# Why a wrong interlayer index hardly shows in reflectance

A transparent film, 500 nm thick with refractive index 1.5, lies on a substrate of index 3.5. Between them is an interlayer of thickness $t$ and index 2.5. Suppose an analyst assumes index 2.0 for it. The figure compares calculated reflectances of lossless model layers, at normal incidence in air. For the thick yellow line, both thicknesses in the wrong model have been readjusted. How fast does its remaining error vanish as the interlayer gets thinner?

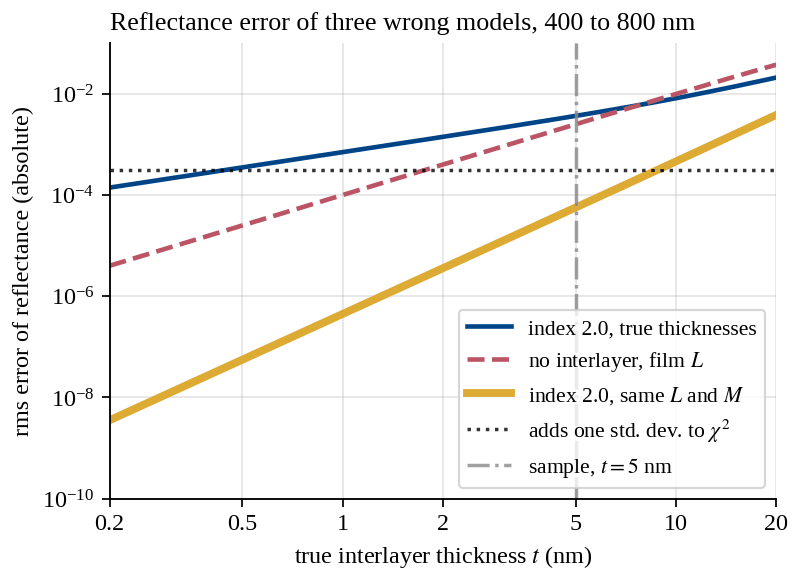

Read the yellow line at the left edge and where it meets the grey vertical line: about $4\times10^{-9}$ at $t=0.2$ nm and $6\times10^{-5}$ at 5 nm. If the error follows $t^p$, then

$$p=\frac{\log_{10}(6\times10^{-5}/4\times10^{-9})}{\log_{10}(5/0.2)}=\frac{4.18}{1.40}\approx3.0.$$

Each reading is good to about 0.1 decade, so $p$ is uncertain by $0.1\sqrt2/1.40\approx0.1$. The error is cubic: the first and second orders are gone.

They cancel because an interlayer much thinner than the wavelength affects the reflectance, through second order, by only two numbers:

$$L=D+at,\qquad M=a(1-a)t^2.$$

Here $D$ is the film thickness, and $a$ runs from 1 for an interlayer identical to the film to 0 for one identical to the substrate. Two adjustable thicknesses can reproduce both numbers despite the wrong index.

The other two lines test this. Blue has neither number matched, dashed has only $L$. Take their slopes below 2 nm: each matched number should raise the exponent by one.

The dotted line marks the error that would raise $\chi^2$ by one standard deviation, for 201 wavelengths and reflectance noise of 0.001. Follow yellow up to it: for interlayers thinner than at that crossing, $\chi^2$ gives little warning. Yet at $t=5$ nm the matched model makes the film 2.3 nm too thin.